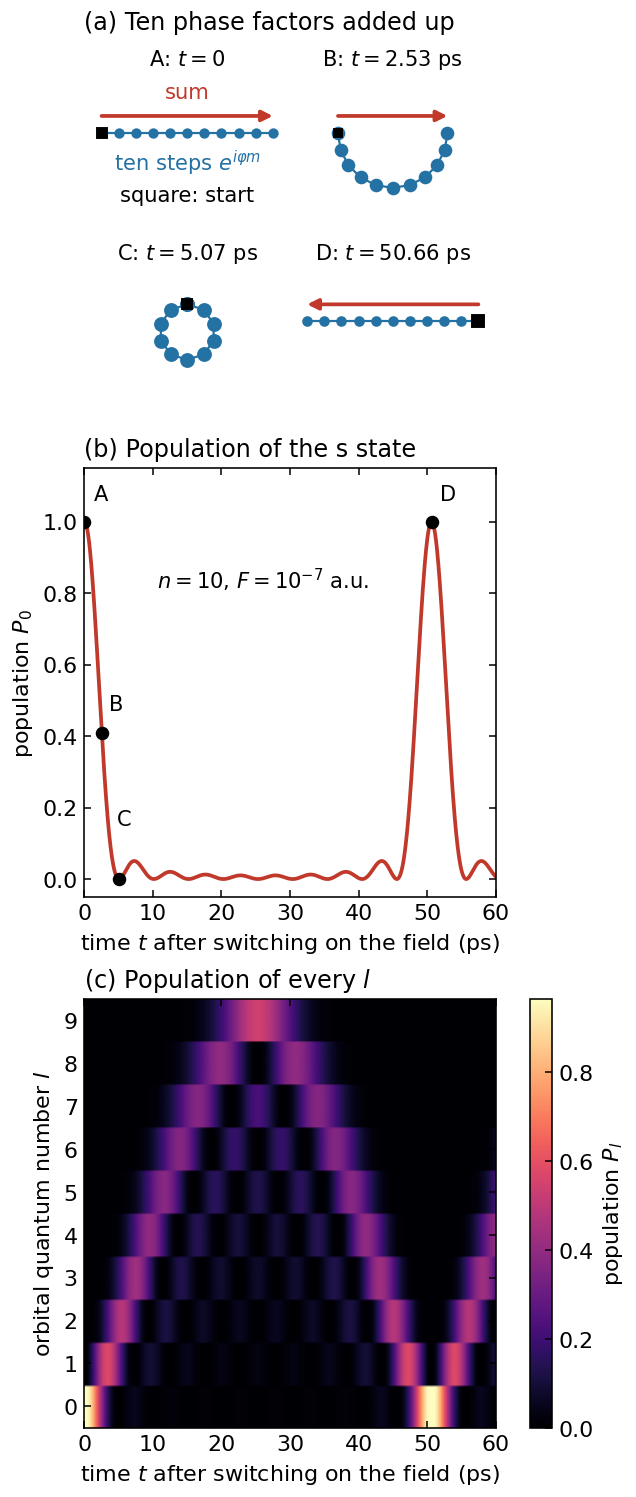

The figure follows a hydrogen atom prepared in its 10s state when a weak static electric field $F$ is suddenly switched on. The field splits the $n=10$ shell, and the s state is an equal mixture of ten of the resulting levels, evenly spaced in energy. Read the panels in order: each adds one idea to the picture of ten clocks running at different rates.

**1. Panel (a): turn phases into a length.** Each blue step is the phase factor $e^{i\varphi m}$ of one level, with $m=-\tfrac92,-\tfrac72,\dots,\tfrac92$. The angle $\varphi$ grows in proportion to time and is the turn from one step to the next. The red arrow is the sum. Divide its length by that of the arrow in A, then square: this is the probability $P_0$ of finding the atom in the s state.

Try it on B. The chain is nearly a semicircle of arc length 10, so its diameter is $10\cdot 2/\pi\approx 6.4$, and

$$P_0\approx(0.64)^2\approx0.41.$$

Check this against the height of point B in panel (b).

**2. Still panel (a): find the clock.** In C the chain closes and there is no arrow left. Ten equal turns make a full circle, so $\varphi=36^\circ$. For the steps to line up again, $\varphi$ must reach $360^\circ$, which takes ten times as long. That is D.

The arrow in D points backwards because every $m$ is a half-integer, so every factor equals $e^{2\pi i m}=-1$. Squaring removes this common sign, and the population is fully restored.

**3. Panel (b): read the spectrum from the time axis.** The return time $T$ at D gives the level spacing directly:

$$\Delta E=\frac{h}{T}=\frac{4.136\times10^{-15}\ \text{eV s}}{50.66\times10^{-12}\ \text{s}}\approx 8.2\times10^{-5}\ \text{eV}.$$

The low humps carry a second piece of information. Between A and D, the chain closes whenever $\varphi$ is a multiple of $360^\circ/n$, which gives $n-1$ zeros and therefore $n-2$ humps between them. Count the humps and add two: you have recovered the principal quantum number without using the label.

Their heights follow from the same geometry. At the first hump the chain has wound around about one and a half times, so the circle's diameter is roughly $10/(1.5\pi)\approx2.1$, and $P_0\approx(0.21)^2\approx0.04$. The curve lies slightly higher, since a chain of straight steps is not quite a circle.

The perfect return belongs to a model that keeps only the $n=10$ shell and ignores fine structure. For this field it is an excellent approximation over the first period; small neglected phases accumulate over many periods.

**4. Panel (c): see where the population went.** Each row is one orbital quantum number $l$, and the bottom row is the curve of panel (b) in colour. The field couples $l$ only to $l\pm1$, so the population climbs the rows in sequence, and the bright ridge turns around at $T/2$, near 25 ps. Match the top row's colour there with the colour bar. The value falls well short of 1, so the atom never becomes a pure $l=9$ state.

**5. Panel (c) again: explain the dark cells.** Go straight down from the top row at $T/2$. Bright and dark cells alternate, most clearly in the upper rows.

The chain explains this too. To get the amplitude for another $l$, multiply each step by a real weight before adding. These weights are symmetric under $m\to-m$ for even $l$ and antisymmetric for odd $l$. At $T/2$, $\varphi=180^\circ$, and the steps for $m$ and $-m$ point in opposite directions. One class of weights makes every such pair cancel; the other makes the two members add. Decide which is which, then check your answer against the row labels.

The surviving rows all have the same parity, opposite to that of the initial s state. Halfway through the cycle, the field has therefore turned a state of one definite parity into a state of the other, even though several values of $l$ are still present.